\section*{McLean kinetics of dopant segregation to a grain boundary}

This guide derives how fast a grain boundary fills with dopant when diffusion in the grains on either side supplies it. At each \textbf{Predict} prompt, stop and write down your answer before reading on.

\subsection*{1. Premises and conventions}

The boundary is a flat slab of constant thickness $\delta$ between two grains. In each grain, $x\ge 0$ is the distance from the slab face, so $x$ increases away from the boundary on both sides. All concentrations are numbers of dopant atoms per volume: $c(x,t)$ in the grain and $c_b(t)$ in the slab. The premises are these.

\begin{enumerate}
\item Each grain is semi-infinite and starts with the uniform concentration $c_0$.
\item Dopant moves in the grains by Fick's law with a constant diffusion coefficient $D$, and there is no drift.
\item The slab concentration is uniform across $\delta$ and starts at $c_{b0}$. Dopant enters or leaves the slab through its two faces alone.
\item For $t>0$ the slab is in local equilibrium with the grain material that touches it, with a constant segregation factor $s>0$:
\begin{equation}
c_b(t)=s\,c(0,t).
\label{eq:seg}
\end{equation}
\end{enumerate}

The two grains have the same equations and the same initial data, so one function $c(x,t)$ describes both. It obeys
\begin{equation}
\frac{\partial c}{\partial t}=D\,\frac{\partial^2 c}{\partial x^2},\qquad c(x,0)=c_0\ \ (x>0),\qquad c\to c_0\ \ (x\to\infty).
\label{eq:fick}
\end{equation}

\subsection*{2. Counting atoms in the slab}

\textbf{Predict.} The slab holds $\delta c_b$ atoms per unit area. Write its rate of change in terms of the gradient $\partial c/\partial x$ at $x=0$. Which sign and which numerical factor do you expect?

The flux in the direction of increasing $x$ is $-D\,\partial c/\partial x$. The flux into the slab runs the opposite way, so each grain delivers $+D\,\partial c/\partial x$ at $x=0$. Two grains deliver twice that:
\begin{equation}
\delta\,\frac{dc_b}{dt}=2D\left.\frac{\partial c}{\partial x}\right|_{x=0}.
\label{eq:balance}
\end{equation}
A filling slab therefore goes with a concentration that rises away from the boundary: the grain is depleted next to it.

\subsection*{3. Measuring from the final state}

\textbf{Predict.} If the grain next to the slab returned to $c_0$, what would the slab concentration be?

By (\ref{eq:seg}) it would be
\begin{equation}
c_{b\infty}=s\,c_0 .
\label{eq:inf}
\end{equation}
Section 6 proves that $c_b$ does approach this value. Until then (\ref{eq:inf}) is a definition. Introduce the deviations
\begin{equation}
u(x,t)=c(x,t)-c_0,\qquad w(t)=c_b(t)-c_{b\infty}.
\end{equation}
Subtracting constants leaves the derivatives unchanged, so the problem becomes
\begin{equation}
\frac{\partial u}{\partial t}=D\frac{\partial^2u}{\partial x^2},\qquad u(x,0)=0\ \ (x>0),\qquad u\to0\ \ (x\to\infty),
\label{eq:u}
\end{equation}
\begin{equation}
w(t)=s\,u(0,t),\qquad \delta\,\frac{dw}{dt}=2D\left.\frac{\partial u}{\partial x}\right|_{x=0},\qquad w(0)=w_0=c_{b0}-c_{b\infty}.
\label{eq:w}
\end{equation}
The gain is that the grain now starts from zero.

\subsection*{4. Laplace transform in time}

For $p>0$ let a tilde denote the transform, $\tilde u(x,p)=\int_0^\infty e^{-pt}u(x,t)\,dt$, and likewise for $w$. Integration by parts turns a time derivative into $p$ times the transform minus the initial value.

\textbf{Predict.} What ordinary differential equation does $\tilde u$ obey, and which of its two solutions survives?

Since $u$ starts from zero,
\begin{equation}
p\,\tilde u=D\,\frac{d^2\tilde u}{dx^2},
\end{equation}
with solutions $e^{+x\sqrt{p/D}}$ and $e^{-x\sqrt{p/D}}$. The growing one violates $u\to0$ at large $x$. The first relation in (\ref{eq:w}) fixes the amplitude of the other:
\begin{equation}
\tilde u(x,p)=\frac{\tilde w(p)}{s}\,e^{-x\sqrt{p/D}} .
\label{eq:ut}
\end{equation}
Its slope at $x=0$ is $-\sqrt{p/D}\,\tilde w/s$. The transformed slab balance is then
\begin{equation}
\delta\,(p\tilde w-w_0)=-\frac{2\sqrt{Dp}}{s}\,\tilde w .
\end{equation}
Divide by $\delta$, collect the terms in $\tilde w$, and define
\begin{equation}
k=\frac{2\sqrt D}{s\,\delta}.
\label{eq:k}
\end{equation}
The result is
\begin{equation}
\tilde w=\frac{w_0}{p+k\sqrt p}=\frac{w_0}{\sqrt p\,(\sqrt p+k)} .
\label{eq:wt}
\end{equation}

\subsection*{5. Returning to time}

We need the function whose transform is $1/[\sqrt p(\sqrt p+k)]$. Try
\begin{equation}
F(t)=\Phi(k\sqrt t),\qquad \Phi(z)=e^{z^2}\,\mathrm{erfc}(z),\qquad \mathrm{erfc}(z)=\frac{2}{\sqrt\pi}\int_z^\infty e^{-v^2}dv .
\label{eq:F}
\end{equation}

First, its size. Substituting $v=z+y$ in the integral gives
\begin{equation}
\Phi(z)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-y^2-2zy}\,dy .
\label{eq:Phi}
\end{equation}
The integrand falls as $z$ grows, for every $y>0$. Hence $\Phi$ decreases steadily from $\Phi(0)=1$ towards zero, and the transform of $F$ exists for all $p>0$.

\textbf{Predict.} Differentiate $F$. Which part of the derivative is proportional to $F$ itself?

The exponential contributes $k^2F$. The error function contributes
\begin{equation}
e^{k^2t}\left(-\frac{2}{\sqrt\pi}\,e^{-k^2t}\right)\frac{k}{2\sqrt t}=-\frac{k}{\sqrt{\pi t}},
\end{equation}
so that
\begin{equation}
\frac{dF}{dt}=k^2F-\frac{k}{\sqrt{\pi t}},\qquad F(0)=1 .
\label{eq:Fode}
\end{equation}
The transform of $t^{-1/2}$ is $\Gamma(1/2)\,p^{-1/2}=\sqrt{\pi/p}$. Transforming (\ref{eq:Fode}) therefore gives
\begin{equation}
p\tilde F-1=k^2\tilde F-\frac{k}{\sqrt p}
\quad\Longrightarrow\quad
(p-k^2)\,\tilde F=\frac{\sqrt p-k}{\sqrt p}.
\end{equation}
Because $p-k^2=(\sqrt p-k)(\sqrt p+k)$, division gives, for $p\ne k^2$,
\begin{equation}
\tilde F=\frac{1}{\sqrt p\,(\sqrt p+k)} .
\label{eq:Ft}
\end{equation}
Both sides are continuous in $p$, so the equality also holds at $p=k^2$. Comparison with (\ref{eq:wt}) shows $\tilde w=w_0\tilde F$. By Lerch's theorem, two continuous functions with the same Laplace transform are equal, so $w(t)=w_0F(t)$.

\subsection*{6. The filling law}

\textbf{Predict.} The filled fraction is $(c_b-c_{b0})/(c_{b\infty}-c_{b0})$. Express it through $w$ and $w_0$, assuming $w_0\ne0$.

The numerator is $w-w_0$ and the denominator is $-w_0$. The ratio is $1-w/w_0=1-F$. With $k$ from (\ref{eq:k}),
\begin{equation}
\frac{c_b(t)-c_{b0}}{c_{b\infty}-c_{b0}}
=1-\exp\!\left(\frac{4Dt}{s^2\delta^2}\right)\mathrm{erfc}\!\left(\frac{2\sqrt{Dt}}{s\,\delta}\right),\qquad c_{b\infty}=s\,c_0 .
\label{eq:mclean}
\end{equation}
This is McLean's result. Since $F\to0$ as $t\to\infty$, the slab concentration approaches $s\,c_0$, as promised. The same law describes emptying when $c_{b0}>s\,c_0$.

The variables enter through one dimensionless group,
\begin{equation}
z=\frac{2\sqrt{Dt}}{s\,\delta}=\frac{\sqrt{Dt}}{\ell},\qquad \ell=\frac{s\,\delta}{2}.
\label{eq:z}
\end{equation}
The length $\ell$ has a direct meaning: a grain layer of thickness $\ell$ at concentration $c_0$ holds $\ell c_0=\delta c_{b\infty}/2$ atoms per area, which is half the final content of the slab.

\subsection*{7. Checking the solution in the grain}

The transform located the solution. A direct check in the time domain confirms it and supplies the depletion profile. Consider
\begin{equation}
u(x,t)=\frac{w_0}{s}\,G,\qquad
G=\exp\!\left(\frac{x}{\ell}+\frac{Dt}{\ell^2}\right)\mathrm{erfc}(\eta),\qquad
\eta=\frac{x}{2\sqrt{Dt}}+\frac{\sqrt{Dt}}{\ell}.
\label{eq:G}
\end{equation}
At $x=0$ it reduces to $w_0F/s$, as (\ref{eq:w}) requires. Squaring $\eta$ gives
\begin{equation}
\eta^2=\frac{x^2}{4Dt}+\frac{x}{\ell}+\frac{Dt}{\ell^2},
\end{equation}
so the exponential prefactor times $e^{-\eta^2}$ equals $g=e^{-x^2/(4Dt)}$. With this simplification,
\begin{equation}
\frac{\partial G}{\partial x}=\frac{G}{\ell}-\frac{g}{\sqrt{\pi Dt}},
\label{eq:Gx}
\end{equation}
\begin{equation}
\frac{\partial^2G}{\partial x^2}=\frac{G}{\ell^2}-\frac{g}{\ell\sqrt{\pi Dt}}+\frac{x\,g}{2Dt\sqrt{\pi Dt}},
\end{equation}
\begin{equation}
\frac{\partial G}{\partial t}=\frac{D\,G}{\ell^2}-\frac{D\,g}{\ell\sqrt{\pi Dt}}+\frac{x\,g}{2t\sqrt{\pi Dt}} .
\label{eq:Gt}
\end{equation}
The last line is $D$ times the line before it, so the diffusion equation holds.

\textbf{Predict.} What must (\ref{eq:Gx}) and (\ref{eq:Gt}) satisfy at $x=0$ for the slab balance to hold?

Inserting $w=s\,u(0,t)$ in the balance gives $\ell\,\partial G/\partial t=D\,\partial G/\partial x$ at $x=0$. There $g=1$, and both sides equal $DG/\ell-D/\sqrt{\pi Dt}$.

The remaining conditions follow from writing $G=g\,\Phi(\eta)$. Since $0<\Phi\le1$,
\begin{equation}
0<G\le e^{-x^2/(4Dt)} .
\label{eq:bound}
\end{equation}
Thus $G$ vanishes as $x\to\infty$, and for each $x>0$ it vanishes as $t\to0$.

Could another solution satisfy the same conditions? Let $v$ be the difference of two solutions, and let $\omega=s\,v(0,t)$ be the difference of their slab deviations. Take solutions for which $\int_0^\infty v^2dx$ is finite and continuous down to $t=0$, with $v\,\partial v/\partial x\to0$ at infinity. Multiply the diffusion equation by $v$, integrate by parts, and use the slab balance for the boundary term:
\begin{equation}
\frac{d}{dt}\left[\frac12\int_0^\infty v^2\,dx+\frac{\delta}{4s}\,\omega^2\right]=-D\int_0^\infty\left(\frac{\partial v}{\partial x}\right)^2dx\le0 .
\end{equation}
The bracket starts at zero, cannot be negative and cannot grow. It stays zero, so the two solutions coincide.

\subsection*{8. Early, late and half-way}

\textbf{Predict.} Suppose the slab starts empty. Does its early uptake depend on $s$?

Differentiating $\Phi$ gives $\Phi'(z)=2z\Phi(z)-2/\sqrt\pi$, hence $\Phi'(0)=-2/\sqrt\pi$. To first order in $z$, the filled fraction is
\begin{equation}
1-\Phi(z)\simeq\frac{2z}{\sqrt\pi}=\frac{4}{s\,\delta}\sqrt{\frac{Dt}{\pi}} .
\label{eq:early}
\end{equation}
With $c_{b0}=0$, multiplying by $c_{b\infty}=s\,c_0$ cancels $s$, and $c_b\simeq(4c_0/\delta)\sqrt{Dt/\pi}$. To this order, the uptake of an empty slab is set by the supply from the grains and not by $s$.

For late times substitute $r=2zy$ in (\ref{eq:Phi}):
\begin{equation}
\Phi(z)=\frac{1}{z\sqrt\pi}\int_0^\infty e^{-r-r^2/(4z^2)}\,dr .
\end{equation}
As $z\to\infty$ the integral tends to 1 by dominated convergence, with $e^{-r}$ as the dominating function. The unfilled fraction therefore approaches
\begin{equation}
\Phi(z)\simeq\frac{1}{z\sqrt\pi}=\frac{s\,\delta}{2\sqrt{\pi Dt}} .
\label{eq:late}
\end{equation}
The approach to equilibrium follows an inverse square root of time, not an exponential.

Because $\Phi$ falls steadily from 1 to 0, the equation $\Phi(z_{1/2})=1/2$ has one root, $z_{1/2}=$ 0.7691. Solving (\ref{eq:z}) for time gives the half-filling time
\begin{equation}
t_{1/2}=\frac{z_{1/2}^2\,s^2\delta^2}{4D} .
\label{eq:half}
\end{equation}

\textbf{Predict.} By what factor does $t_{1/2}$ change if $s$ doubles at fixed $D$ and $\delta$?

It grows fourfold, because (\ref{eq:half}) is proportional to $s^2$.

The filled and unfilled fractions cross at $z_{1/2}=$ 0.7691, where each equals 1/2. Both are plotted against $z$ on logarithmic axes, together with the early law (\ref{eq:early}) and the late law (\ref{eq:late}); since $z$ is the only variable, no other parameter has to be fixed. The filled fraction follows the early law at small $z$ and the unfilled fraction follows the late law at large $z$, while near the crossing both laws lie clearly above the fractions they approximate.

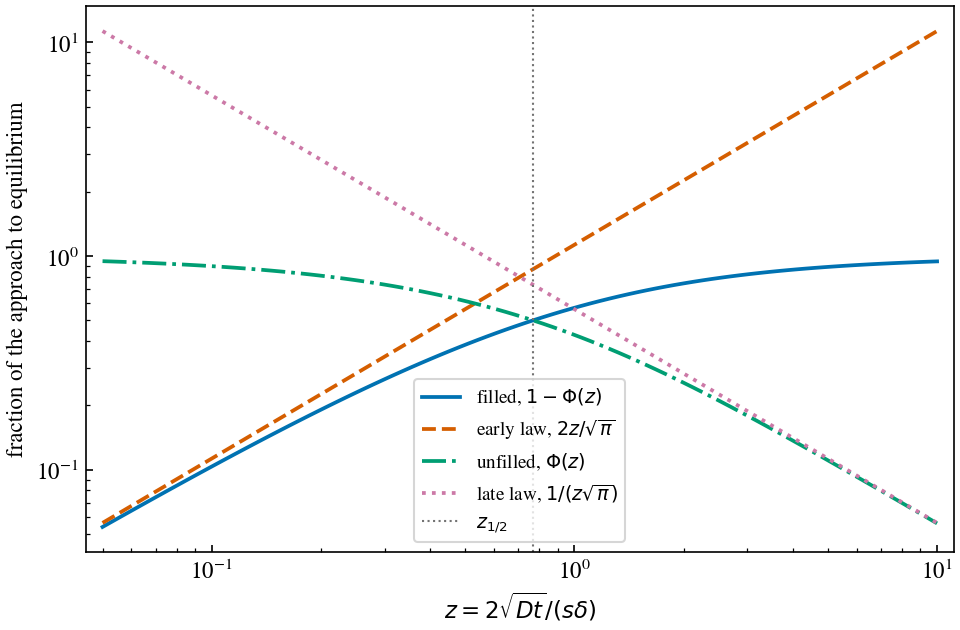

\subsection*{9. Illustration: arsenic in polysilicon at 800 $^\circ$C}

Consider a model polysilicon film annealed at 800 $^\circ$C for 1800 s. Arsenic starts at $c_0=$ 0.02 nm$^{-3}$ in the grains and at the same concentration in the boundary slab, so $c_{b0}=c_0$. The parameters at this temperature are assumed: $D=$ 0.001 nm$^2$/s, $s=$ 10 and $\delta=$ 0.5 nm. The results below belong to this model.

\textbf{Predict.} Compare $\sqrt{Dt}$ with $\ell$. Will the boundary be more or less than half full?

The diffusion length is $\sqrt{Dt}=$ 1.34 nm and $\ell=$ 2.50 nm. Their ratio is $z=$ 0.537, which lies below $z_{1/2}$, so the boundary is less than half full. The filling law gives
\begin{equation}
\frac{c_b-c_{b0}}{c_{b\infty}-c_{b0}}=1-\Phi(z)\approx 0.403 .
\end{equation}
The final value would be $c_{b\infty}=s\,c_0=$ 0.200 nm$^{-3}$. At the end of the anneal the slab has reached
\begin{equation}
c_b=c_{b0}+(c_{b\infty}-c_{b0})\,[1-\Phi(z)]\approx 0.0925\ \mathrm{nm}^{-3}.
\end{equation}
The slab has gained $\delta(c_b-c_{b0})=$ 0.0362 arsenic atoms per nm$^2$. Integrating the depletion $c_0-c$ from (\ref{eq:G}) over both grains gives 0.0362 atoms per nm$^2$, so the atoms are accounted for.

The semi-infinite premise can be examined with (\ref{eq:bound}). For an assumed grain width of 40 nm, the middle of the grain lies 20 nm from the boundary. There $G$ is at most $e^{-55.6}$ at the end of the anneal.

From (\ref{eq:half}), half-filling in the semi-infinite model takes $t_{1/2}=$ 3697 s, which is 2.05 times the anneal time. After 1800 s at 800 $^\circ$C, the model boundary has completed 40.3 percent of its approach from $c_{b0}$ to $s\,c_0$.